Order in catalyst when the catalyst forms dimers

Model and conventions

A mobile impurity M is dissolved in a model semiconductor crystal. It catalyses the conversion of a point defect from configuration A to configuration B, and it is released unchanged. The crystal is the solvent, so this is homogeneous catalysis in a solid solution. Two impurities can also pair:

M + M ⇌ M₂,  Kd = X/M²

Here M and X are the concentrations of free monomers and of dimers, each counted as particles per volume, so Kd has the unit of a volume. The pairing equilibrium is maintained throughout the reaction. The temperature is fixed, and Kd does not depend on concentration. The total impurity concentration C₀ counts every M, whether free or paired:

C₀ = M + 2X

Catalyst bound to A is left out of this balance at first. The concentration a of defects in configuration A is held fixed while C₀ is varied. The local order in catalyst is

p = ∂ ln r/∂ ln C₀ at fixed a,

where r is the rate of conversion per volume. Concentrations inside logarithms are divided by a fixed reference concentration, which does not affect p.

Three rate laws are considered, each with a rate constant independent of C₀:

active monomer:  r = k₁ M a
active dimer:  r = k₂ X a
step with two monomers:  r = k₁₁ M² a

In the first case the dimer lies off the catalytic cycle and acts as a reservoir. In the second the monomer has that role. Since X = Kd M², the second and third laws have the same dependence on C₀.

The result to be derived is, with s = √(1 + 8 Kd C₀),

M = (s − 1)/(4 Kd)
p = (1 + 1/s)/2 for an active monomer
p = 1 + 1/s for an active dimer or a step with two monomers

First derivation: solve the mass balance

Insert X = Kd M² into the balance:

2 Kd M² + M − C₀ = 0

The roots are M = (−1 ± s)/(4 Kd). For C₀ > 0, s exceeds 1. The lower sign gives a negative concentration, so the upper sign holds:

M = (s − 1)/(4 Kd)

To find the order, differentiate s² = 1 + 8 Kd C₀ with respect to C₀:

s ds/dC₀ = 4 Kd, so ds/dC₀ = 4 Kd/s

The derivative of the monomer concentration follows:

dM/dC₀ = (1/(4 Kd)) (4 Kd/s) = 1/s

For an active monomer at fixed a, r is proportional to M. Therefore

p = (C₀/M) dM/dC₀ = C₀/(M s)

The definition of s also gives C₀ = (s² − 1)/(8 Kd). Dividing by M yields

C₀/M = [(s − 1)(s + 1)/(8 Kd)] [4 Kd/(s − 1)] = (s + 1)/2

and hence

p = [(s + 1)/2]/s = (1 + 1/s)/2

For the other two rate laws, r is proportional to M². Its logarithmic derivative is twice that of M, so p = 1 + 1/s.

Second derivation: count the fluctuations

This route starts from the statistics of particle numbers. It neither postulates the law of mass action nor differentiates a root.

Consider a volume V of the crystal that exchanges M with a large reservoir at chemical potential μ. Let λ = exp(μ/(kB T)), with kB the Boltzmann constant and T the temperature. The particles are dilute and independent, and the sites available to them far outnumber them. Let q₁ and q₂ be the partition functions per volume of one monomer and one dimer. A state with n₁ monomers and n₂ dimers then has the statistical weight

w(n₁, n₂) = (q₁ V λ)^n₁ (q₂ V λ²)^n₂/(n₁! n₂!)

The factor λ² appears because a dimer contains two M. Summing over both numbers gives two exponential series, so the grand partition function Ξ satisfies

ln Ξ = V (q₁ λ + q₂ λ²)

The numbers n₁ and n₂ are independent Poisson variables. Their means per volume are

M = q₁ λ,  X = q₂ λ²

The ratio X/M² = q₂/q₁² does not contain λ. It is the constant Kd, now obtained from the statistics.

The total number of impurities in the volume is N = n₁ + 2n₂. Each term of Ξ is proportional to λ^N. One application of λ d/dλ to ln Ξ therefore gives the mean of N, and a second gives its variance:

⟨N⟩ = λ d ln Ξ/dλ = V (M + 2X) = V C₀
Var N = λ d⟨N⟩/dλ = V (M + 4X)

The second line also states how the total concentration responds to λ:

d ln C₀/d ln λ = Var N/⟨N⟩

The monomer concentration is proportional to λ, so d ln M/d ln λ = 1. Dividing the two responses gives the order for an active monomer:

p = d ln M/d ln C₀ = ⟨N⟩/Var N = (M + 2X)/(M + 4X)

The order is the reciprocal of the variance-to-mean ratio of the impurity count. If all impurities are single, the variance equals the mean and p = 1. If all are paired, the variance is twice the mean and p = 1/2.

It remains to express this ratio through C₀. Define σ = 1 + 4 Kd M, which is positive. Its square is

σ² = 1 + 8 Kd M + 16 Kd² M² = 1 + 8 Kd (M + 2 Kd M²) = 1 + 8 Kd C₀

Hence σ = s, and the definition of σ returns M = (s − 1)/(4 Kd). Dividing numerator and denominator of p by M gives

p = (1 + 2 Kd M)/(1 + 4 Kd M) = [(1 + s)/2]/s = (1 + 1/s)/2

The dimer concentration is proportional to λ², so d ln X/d ln λ = 2. The order for an active dimer is therefore 2⟨N⟩/Var N = 1 + 1/s. The same holds for a rate proportional to M².

The result applies to a closed crystal with given C₀ in the limit of large V. Since M + 4X ≤ 2(M + 2X), the variance is at most 2⟨N⟩. The relative spread of N is then at most √(2/⟨N⟩), which tends to zero as V grows at fixed concentration.

Limits and use of the result

As Kd C₀ tends to zero, s tends to 1. The orders then tend to 1 for an active monomer and 2 for an active dimer. As Kd C₀ grows without bound, 1/s tends to zero, and the orders tend to 1/2 and 1. Because s increases with C₀, both orders fall steadily between these limits.

For finite positive Kd C₀ the two ranges do not overlap. Within the model, a local order below 1 therefore excludes an active dimer and a step with two monomers, and a local order above 1 excludes an active monomer.

Can an active monomer and an active dimer ever show the same local order? The plot shows p against Kd C₀ at fixed a, with the step with two monomers sharing the curve of the active dimer. Both curves fall as pairing increases, but they stay on opposite sides of the line p = 1, which the upper one approaches only at large Kd C₀ and the lower one only at small Kd C₀.

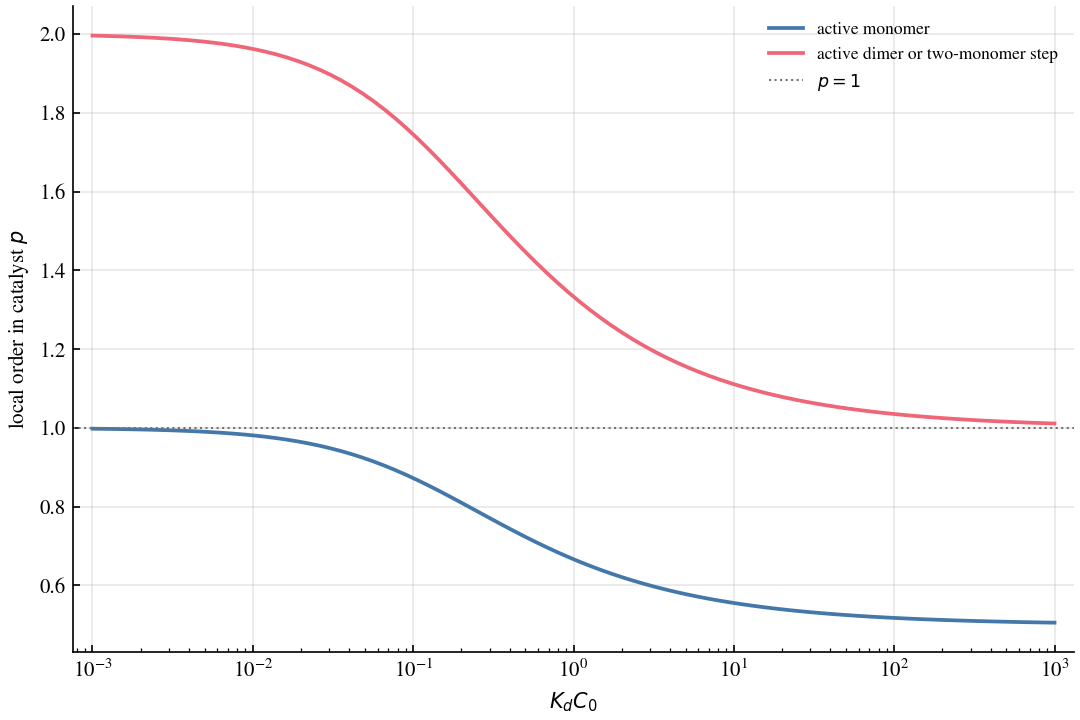

The active-monomer formula can be inverted. From s = 1/(2p − 1) and Kd C₀ = (s² − 1)/8,

Kd C₀ = p(1 − p)/[2(2p − 1)²],  1/2 < p < 1

A made-up reading p = 0.6 thus corresponds to Kd C₀ = 3.00.

Worked example

Take an assumed pairing constant Kd = 10⁻¹⁶ cm³ and an assumed rate constant k₁ = 10⁻¹⁹ cm³/s. The table lists the monomer concentration, the first-order constant k₁M for loss of A through an active monomer, and the local orders. The last column applies if the dimer is the active species instead.

C₀ (cm⁻³) | s | M (cm⁻³) | k₁M (s⁻¹) | p, active monomer | p, active dimer
10¹⁵ | 1.34 | 8.54 × 10¹⁴ | 8.54 × 10⁻⁵ | 0.873 | 1.75
10¹⁶ | 3.00 | 5.00 × 10¹⁵ | 5.00 × 10⁻⁴ | 0.667 | 1.33
10¹⁷ | 9.00 | 2.00 × 10¹⁶ | 0.00200 | 0.556 | 1.11

From the first row to the last, C₀ rises by a factor of 100, while k₁M rises by a factor of 23.4. The difference is the catalyst taken up by the dimer reservoir.

An order determined from two concentrations is an average of local orders. Integrating the definition of p gives

ln(r₂/r₁)/ln(C₂/C₁) = [1/ln(C₂/C₁)] ∫ p d ln C₀,

with the integral taken from C₁ to C₂. Doubling C₀ from the value in the middle row gives an apparent order of 0.643 for an active monomer. It lies between the local orders 0.667 at the start and 0.621 at the end, as it must for a function that falls steadily.

The fluctuation formula can be evaluated for the middle row as well. A cube with an edge of 100 nm, open to exchange with the surrounding crystal, contains on average 5.00 monomers and 2.50 dimers. The impurity count has mean 10.0 and variance 15.0. Their ratio is 0.667, equal to the local order in the table.

What each route assumes

Both routes assume the stated rate laws, a fixed concentration a, rate constants independent of C₀, and a pairing equilibrium that the catalytic reaction does not disturb. Both count the catalyst as monomer and dimer, and both omit an uncatalysed path from A to B.

The first route takes the law of mass action, with a constant Kd, as a premise. It then needs the conservation of M and the choice of the positive root. It makes no statement about the distribution of particle numbers.

The second route assumes thermal equilibrium of M between the volume and the reservoir, together with dilute, independent particles. The constancy of Kd follows from these premises. The route also needs a large volume to carry the result over to a closed crystal. In return, it identifies the order with a ratio of counting statistics.

One shared premise can be relaxed. Suppose that M also binds reversibly to A, with the complex concentration equal to Kₐ M a, where a now denotes free A and is held fixed. The unpaired catalyst is then m = M(1 + Kₐ a), and the balance becomes

C₀ = m + 2 Kd′ m²,  Kd′ = Kd/(1 + Kₐ a)²

This has the earlier form. At fixed a, M is proportional to m, so both order formulas remain valid with Kd replaced by Kd′ in s. The free monomer concentration becomes M = (s − 1)/[4 Kd′ (1 + Kₐ a)]. Since Kd′ is smaller than Kd, binding to A lowers s at given C₀ and raises the local order in catalyst.